The purpose is to grow triangular MoS₂ monolayer islands from a 50 nm seed to a side of 14 µm in the shortest time. I propose calculating a two-stage run, starting at setting R and switching to P when the side reaches about 1 µm.

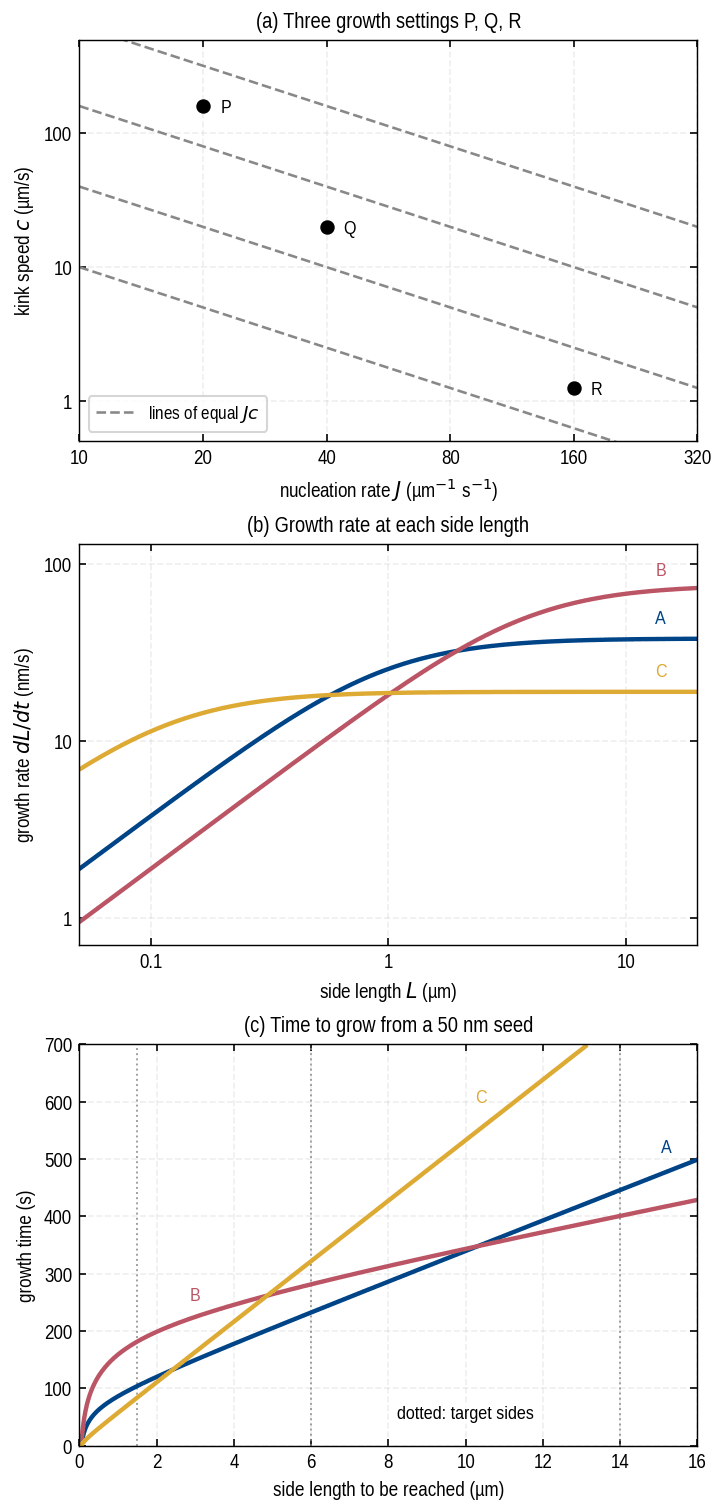

**Why two stages**

Each edge grows row by row. A row starts with a nucleation, at rate $J$ per unit edge length, and is filled by two kinks running apart at speed $c$. On a short edge, nearly every nucleation completes its own row, so only $J$ matters. On a long edge, many nuclei share a row and their kinks meet, so the growth rate scales as $\sqrt{Jc}$.

These two rules match the points in (a) to the curves in (b). R has the highest $J$ and the lowest $Jc$, so it is yellow C, which leads at the left and trails at the right. P is the reverse, red B.

If one setting must serve for the whole run, take the lowest curve in (c) at the 14 µm dotted line, which is P. But P spends much of its time on the first micrometre. In (b), B overtakes C at a side of about 1 µm, so that is where to switch.

The saving can be read in (c) as the vertical gap between B and C at 1 µm. It is about a quarter of P's total time to 14 µm.

**Which targets gain**

Beyond 1 µm, the two-stage run follows curve B lowered by that same gap. Do this by eye at the other dotted lines:

- **6 µm:** the lowered curve passes below all three single settings, so switching pays.
- **1.5 µm:** it barely improves on C, so stay at R throughout.

**What to calculate**

The curves come from a mean-field model with constant, assumed values of $J$ and $c$. Simulated single edges ran up to about 5% slower, which is small beside the expected saving. The larger unknowns are the switch itself and the adatom supply.

1. Simulate whole islands with random nucleation, at constant P and with the R-to-P switch.
2. Vary the switching side from 0.5 to 2 µm. The result should be forgiving, because B and C grow at nearly equal rates around their crossing.
3. Replace the instant switch by ramps of 10 and 30 s. At the crossing rate in (b), just under 20 nm/s, a 10 s ramp covers only about 0.2 µm of growth.
4. Let $J$ and $c$ fall as the edges use up adatoms. This should hurt the P stage most on large islands, where growth is fastest.

**Decision**

Adopt the switch for 14 µm islands if it still saves at least 50 s, about half the ideal gain. Otherwise run P alone. If the switch passes, test a middle stage at Q next: blue A lies well above the point where B and C cross in (b), so there is more time to gain there.